# Noise-optimised response of a superparamagnetic junction

**Premises and conventions.** The free layer is a single uniaxial macrospin at angle $\theta$ to its easy axis, with anisotropy energy $E$. A field $H$ along the axis enters through the dimensionless bias $x=H/H_K$, where $H_K$ is the anisotropy field. The energy is

$$\mathcal E(\theta)=E\left(\sin^2\theta-2x\cos\theta\right),\qquad |x|<1 .$$

The barrier parameter is $D=E/(k_BT)$, taken large enough for two-state hopping. The state is $s=+1$ near $\theta=0$ and $s=-1$ near $\theta=\pi$. The mean state $m(t)$ is the average of $s$ over many repetitions with the same drive phase. The rate of leaving a state across a barrier $\Delta$ is $\tfrac12\Lambda_0\exp[-\Delta/(k_BT)]$, with the instantaneous value of $x$ in $\Delta$. The factor $\tfrac12$ makes $\Lambda_0$ the prefactor of the relaxation rate, which is the sum of the two escape rates.

## Problem 1: Barriers under bias

Find the barrier that each state must cross.

**Solution.** The derivative is

$$\frac{d\mathcal E}{d\theta}=2E\sin\theta\,(\cos\theta+x).$$

Between $0$ and $\pi$ it is positive while $\cos\theta>-x$ and negative beyond. Hence $\theta=0$ and $\theta=\pi$ are minima, and the top lies at $\cos\theta=-x$. The three energies are

$$\mathcal E(0)=-2Ex,\qquad \mathcal E(\pi)=2Ex,\qquad \mathcal E_{\rm top}=E\left(1-x^2+2x^2\right)=E(1+x^2).$$

Subtracting each minimum from the top gives

$$\boxed{\Delta_+=E(1+x)^2,\qquad \Delta_-=E(1-x)^2}$$

for escape from $s=+1$ and $s=-1$ respectively. A positive bias raises the barrier out of $s=+1$.

## Problem 2: Equation for the mean state

Derive the equation of motion of $m$, its stationary value at constant bias, and its form for weak bias.

**Solution.** The escape rates are $w_\pm=\tfrac12\Lambda_0e^{-D(1\pm x)^2}$. The occupation probabilities are $p_\pm=(1\pm m)/2$, and $\dot p_+=-w_+p_++w_-p_-$. Since $\dot m=2\dot p_+$,

$$\dot m=(w_--w_+)-(w_++w_-)\,m .$$

With $\Lambda=\Lambda_0e^{-D}$, expanding the squares in the exponents gives

$$w_-+w_+=\Lambda e^{-Dx^2}\cosh(2Dx),\qquad w_--w_+=\Lambda e^{-Dx^2}\sinh(2Dx).$$

At constant bias, $\dot m=0$ gives $m=\tanh(2Dx)$.

For weak bias, $|x|\ll1$ and $2D|x|\ll1$, keep first order in $x$. The difference of the rates becomes $2D\Lambda x$. The sum equals $\Lambda$ up to second order, and it multiplies $m$, which is itself of first order in the driven state. Therefore

$$\boxed{\dot m=-\Lambda m+2D\Lambda x(t)}$$

The coefficient $2D$ comes from the linear term of $(1\pm x)^2$.

## Problem 3: Response to a weak oscillating field

For $x(t)=x_0\cos\omega t$ with $x_0>0$, find the amplitude and phase lag of $m$ after the transient has decayed.

**Solution.** The homogeneous solution decays as $e^{-\Lambda t}$. For the remaining part write $m=\operatorname{Re}(Me^{i\omega t})$. The equation of motion gives

$$(i\omega+\Lambda)M=2D\Lambda x_0\quad\Rightarrow\quad M=\frac{2Dx_0}{1+i\omega/\Lambda}.$$

Hence $m=A\cos(\omega t-\varphi)$ with

$$\boxed{A=\frac{2Dx_0}{\sqrt{1+(\omega/\Lambda)^2}},\qquad \tan\varphi=\frac{\omega}{\Lambda}}$$

Heating lowers the factor $2D$, which reduces $A$, and raises $\Lambda$, which increases $A$.

Let the junction have conductance $G_P$ for $s=+1$ and $G_{AP}$ for $s=-1$. Its mean conductance is $\tfrac12(G_P+G_{AP})+\tfrac12(G_P-G_{AP})m$, so its oscillation has amplitude $\tfrac12|G_P-G_{AP}|A$.

## Problem 4: The optimum temperature

Keep $E$, $\Lambda_0$, $x_0$ and $\omega$ fixed while $T$ varies. Find the condition for the largest $A$, show that it has one solution, and solve it for $D$.

**Solution.** At fixed $E$, $D$ falls monotonically with $T$, so maximising over $D$ is equivalent. Put $u=(\omega/\Lambda)^2=(\omega/\Lambda_0)^2e^{2D}$, for which $du/dD=2u$. Then

$$\frac{d\ln A}{dD}=\frac1D-\frac{u}{1+u}=\frac{1-(D-1)u}{D(1+u)} .$$

For $D\le1$ this is positive. For $D>1$ the product $(D-1)u$ grows monotonically from zero without bound, so the derivative changes sign once, from positive to negative. The single stationary point is the maximum, at $(D-1)u=1$:

$$\boxed{\Lambda=\omega\sqrt{D-1}}$$

Inserting $u$ gives $(D-1)e^{2D}=(\Lambda_0/\omega)^2$. Multiplication by $2e^{-2}$ yields

$$2(D-1)\,e^{2(D-1)}=\frac{2\Lambda_0^2}{e^2\omega^2}.$$

With $W$ the principal Lambert function, defined by $We^W=z$, the optimum is

$$D_*=1+\frac12\,W\!\left(\frac{2\Lambda_0^2}{e^2\omega^2}\right),\qquad T_*=\frac{E}{k_BD_*}.$$

At this point $1+u=D_*/(D_*-1)$, so

$$A_*=2x_0\sqrt{D_*(D_*-1)},\qquad \tan\varphi_*=\frac1{\sqrt{D_*-1}} .$$

The matched condition $\Lambda=\omega$ has $u=1$, where the numerator of the derivative is $2-D$. If $D>2$ there, $A$ still rises as $D$ falls, and the optimum lies at a higher temperature than the match.

## Problem 5: Co/Pt free layer in a weak easy-axis field

A model Co/Pt free layer is a disk of diameter 20 nm and magnetic thickness 1 nm with a perpendicular easy axis. Its assumed parameters are an effective anisotropy density $\kappa=$ 1.5 × 10⁵ J/m³ that includes the shape contribution, a magnetisation $M_s=$ 10⁶ A/m, and a rate prefactor $\Lambda_0=$ 10⁹ s⁻¹. All three are taken as independent of temperature. The easy-axis field has amplitude $H_0=$ 800 A/m and frequency $f=$ 1000 Hz. Find the temperature of largest response, and compare it with 260 K, 400 K and the matched condition.

**Solution.** The disk volume $V=\pi d^2t/4$ gives the barrier

$$E=\kappa V=\text{294}\ \text{meV}.$$

Equating the Zeeman energy $-\mu_0M_sHV\cos\theta$ with $-2Ex\cos\theta$ gives $H_K=2\kappa/(\mu_0M_s)$, so

$$x_0=\frac{\mu_0M_sH_0}{2\kappa}=\text{0.00335} .$$

The angular frequency is $\omega=2\pi f=$ 6280 s⁻¹. The Lambert formula then gives

$$D_*=\text{10.8},\qquad \boxed{T_*=\text{315}\ \text{K}}$$

The relaxation rate at this temperature is $\Lambda_*=$ 1.97 × 10⁴ s⁻¹, which is 3.14 times $\omega$. The matched condition $\Lambda=\omega$ requires $D=\ln(\Lambda_0/\omega)$. The formulas of Problem 3 give the following comparison.

| Condition | $T$ (K) | $D$ | $\Lambda/\omega$ | $A$ | $\varphi$ (degrees) |
|---|---:|---:|---:|---:|---:|
| Cold | 260 | 13.1 | 0.317 | 0.0266 | 72.4 |
| Matched, $\Lambda=\omega$ | 285 | 12.0 | 1 | 0.0568 | 45 |
| Optimum | 315 | 10.8 | 3.14 | 0.0692 | 17.7 |
| Hot | 400 | 8.53 | 31.3 | 0.0572 | 1.83 |

The amplitude at the optimum exceeds the other three. In the cold row the large lag shows that hopping is too slow to follow the field. In the hot row the lag is small, but the factor $2D$ has fallen.

The temperature $T$ is varied in the plot of the amplitude $A$, with $E=$ 294 meV, $\Lambda_0=$ 10⁹ s⁻¹, $H_0=$ 800 A/m and $f=$ 1000 Hz held fixed. On the cold side $A$ drops steeply below the slow-drive limit $2Dx_0$, and on the hot side it joins that limit and falls slowly with it. The maximum between them lies above the matched temperature.

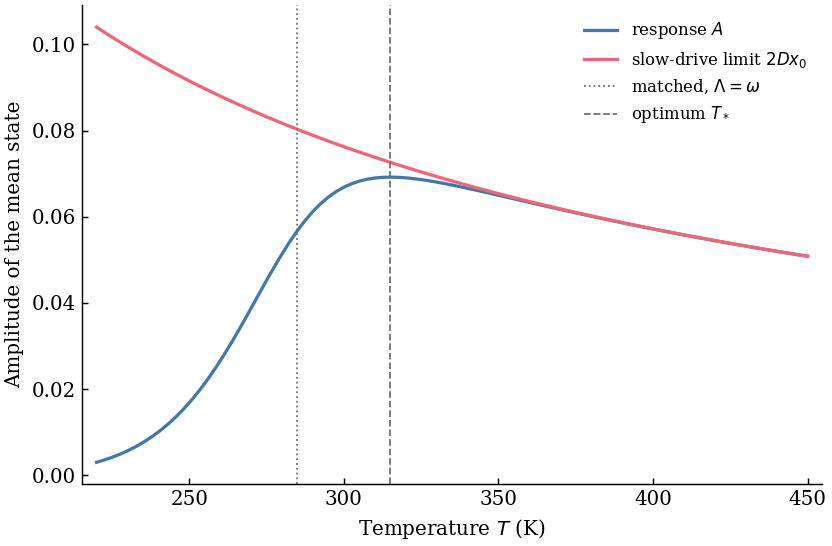

**Check of the weak-bias premise.** At the optimum $2D_*x_0=$ 0.07261, while the full stationary response to a constant bias $x_0$ is $\tanh(2D_*x_0)=$ 0.07249. Their relative difference is 0.18 percent.

**Time scale.** At zero field each state is left at the rate $\Lambda/2$, so its mean dwell time is $2/\Lambda$. At the optimum this is 102 µs, shorter than the half-period $1/(2f)=$ 500 µs. The temperature $T_*$ and the amplitudes belong to the model with its assumed parameters.